Pinhole-controlled clearing of a capped tungsten deposit

STATEMENT

A thin tungsten deposit lies under an oxide cap and is exposed to F₂. The premises are:

• The cap is inert and is pierced by pinholes, which are modelled as points.
• The pinholes form a Poisson pattern of areal density c: the number in a region of area B has a Poisson distribution with mean cB, and the numbers in disjoint regions are independent.
• From t = 0 each pinhole clears the deposit, through its full thickness, out to the radius r = ut. The undercut speed u is constant and equal for all pinholes.

The removed fraction F of an unbounded deposit and its half-clear time t½ are then

F(t) = 1 − exp(−πcu²t²)  (1)
t½ = √(ln 2/(πc)) / u  (2)

Four times the pinhole density halves t½, and so does twice the speed.

Numbers. For an assumed density c = 10⁸ cm⁻² and an assumed speed u = 2 nm/s, equation (2) gives t½ = 235 s, when each undercut radius is 470 nm. Solving (1) for the time at which F = 0.99 gives √(−ln(1 − F)/(πc))/u = 605 s, which is 2.58 times t½. These times belong to the model with its assumed c and u.

SMALLEST MODEL: ONE PERIODIC CELL

Take a square cell of side L whose pinhole pattern repeats in both directions. The number K of pinholes in the cell is drawn from a Poisson distribution with mean m = cL², and their positions are independent and uniform. The removed fraction, averaged over these draws, is

F_cell(t) = 1 − exp(−πcu²t²) for ut ≤ L/2  (3)

A finite cell thus reproduces (1) without a limit, up to the time L/(2u). Half-clearing falls within this range if √(ln 2/(πc)) ≤ L/2, that is, if m ≥ 4 ln 2/π = 0.883. The smallest whole-number mean that meets this condition is m = 1, one pinhole per cell on average. It is used below, with L = 1/√c = 1000 nm.

At t½ the disc of one pinhole covers the fraction q = πu²t½²/L² = ln 2 of the cell. A cell with K pinholes then keeps, on average over their positions, the fraction (1 − ln 2)^K of its deposit. Weighting by the probability of K gives:

K = 0: probability 0.368; fraction kept 1; contribution 0.368
K = 1: probability 0.368; fraction kept 0.307; contribution 0.113
K = 2: probability 0.184; fraction kept 0.0942; contribution 0.0173
K = 3: probability 0.0613; fraction kept 0.0289; contribution 0.00177
K ≥ 4: probability 0.0190; contribution 1.45 × 10⁻⁴

The contributions add up to 1/2. Most of the deposit left at t½ belongs to cells without any pinhole.

COMPARISON WITH THE GENERAL STATEMENT

For m = 1 the removed fractions of the cell and of the unbounded deposit are:

ut/L = 1/4, t = 125 s: cell 0.178, unbounded 0.178
ut/L = √(ln 2/π), t = 235 s: cell 1/2, unbounded 1/2
ut/L = 1/2, t = 250 s: cell 0.544, unbounded 0.544
ut/L = 3/5, t = 300 s: cell 0.614, unbounded 0.677
ut/L = 1/√2, t = 354 s: cell 0.632, unbounded 0.792

The first three lines agree by (3). Beyond ut = L/2 the disc of a pinhole overlaps the discs of its own periodic copies, and the cell falls behind. From ut = L/√2 on, every cell with at least one pinhole is clear, and F_cell stays at 1 − e⁻¹. An empty cell is repeated as an empty pattern and is never cleared, whereas (1) tends to 1.

Randomness of the number matters as well. If each cell holds exactly one pinhole, the pinholes form a square array of the same density c, and the removed fraction is πcu²t² for ut ≤ L/2. Half is then cleared at 1/(u√(2πc)) = 199 s, which is 0.849 times t½. The array has no empty cells and, in this range, no overlapping discs.

The curves of the periodic cell and the unbounded deposit coincide up to ut = L/2 and separate beyond it. The plot shows the removed fraction against ut/L for these two and for the square array, all at the same density c = 1/L², that is, m = 1 for the cell. The array runs ahead of both and is fully cleared at ut = L/√2, where the cell levels off at 1 − e⁻¹.

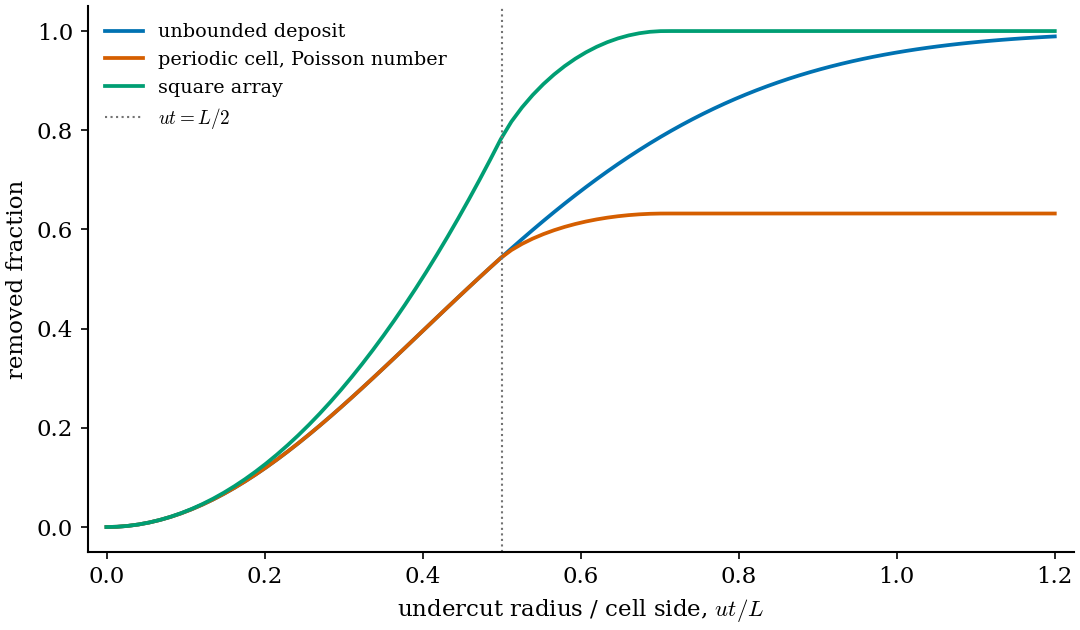

PROOF FOR THE CELL

Step 1: one pinhole. Draw the square of side L centred on a pinhole. For every point in this square, the pinhole itself is at least as near as any of its copies. The area cleared per cell by the pinhole and its copies is therefore the area a(r) of the part of the disc of radius r = ut that lies inside the square:

a = πr² for r ≤ L/2,
a = πr² − 4[r² arccos(L/(2r)) − (L/2)√(r² − L²/4)] for L/2 ≤ r ≤ L/√2,
a = L² for r ≥ L/√2.

The bracket is the area of one circular segment cut off by a side of the square.

Step 2: K pinholes. Fix a point of the deposit. A uniformly placed pinhole, together with its copies, fails to clear it with probability 1 − q, where q = a/L². The K positions are independent, so the point survives with probability (1 − q)^K. This is the same for all points and hence equals the mean fraction kept. For K = 2 it gives a removed fraction 2q − q², in which q² is the mean overlap of the two cleared regions as a fraction of the cell.

Step 3: random K. Averaging over the Poisson distribution gives

Σ exp(−m) m^K (1 − q)^K / K! = exp(−m) exp(m(1 − q)) = exp(−mq), summed over K = 0, 1, 2, …

Since mq = ca, the removed fraction is 1 − exp(−ca) at all times. For ut ≤ L/2, a = πu²t², which proves (3). The later formulas for a give the last two lines of the comparison.

PROOF FOR THE UNBOUNDED DEPOSIT

A point is still uncleared at time t if and only if no pinhole lies within the distance ut of it. The disc of that radius around the point has area πu²t², so its pinhole number has mean πcu²t². The Poisson probability of finding none is exp(−πcu²t²). Overlaps need no separate correction, because a point counts as cleared whether one or several pinholes reach it. This gives (1) as the mean removed fraction, and setting F = 1/2 gives πcu²t½² = ln 2, which is (2).

The fraction found in one large window of area S approaches this mean. Two points farther apart than 2ut have disjoint discs and are therefore independent. For nearer points, the covariance of the two yes-or-no states is at most 1/4. Integrating over the separation bounds the variance of the removed fraction in the window by

(1/S) · π(2ut)² · (1/4) = πu²t²/S,

which tends to zero as S grows at fixed t. At t½ the standard deviation is thus at most √(ln 2/(cS)). For S = 1 cm² and the assumed density this bound is 8.3 × 10⁻⁵.

A fixed number n of pinholes per periodic cell leads to the same law in the limit of large cells. With cell area n/c, Step 2 gives the fraction kept as (1 − πcu²t²/n)^n for ut ≤ √(n/c)/2. The case n = 1 is the square array, and n → ∞ at fixed t gives exp(−πcu²t²), in agreement with (1).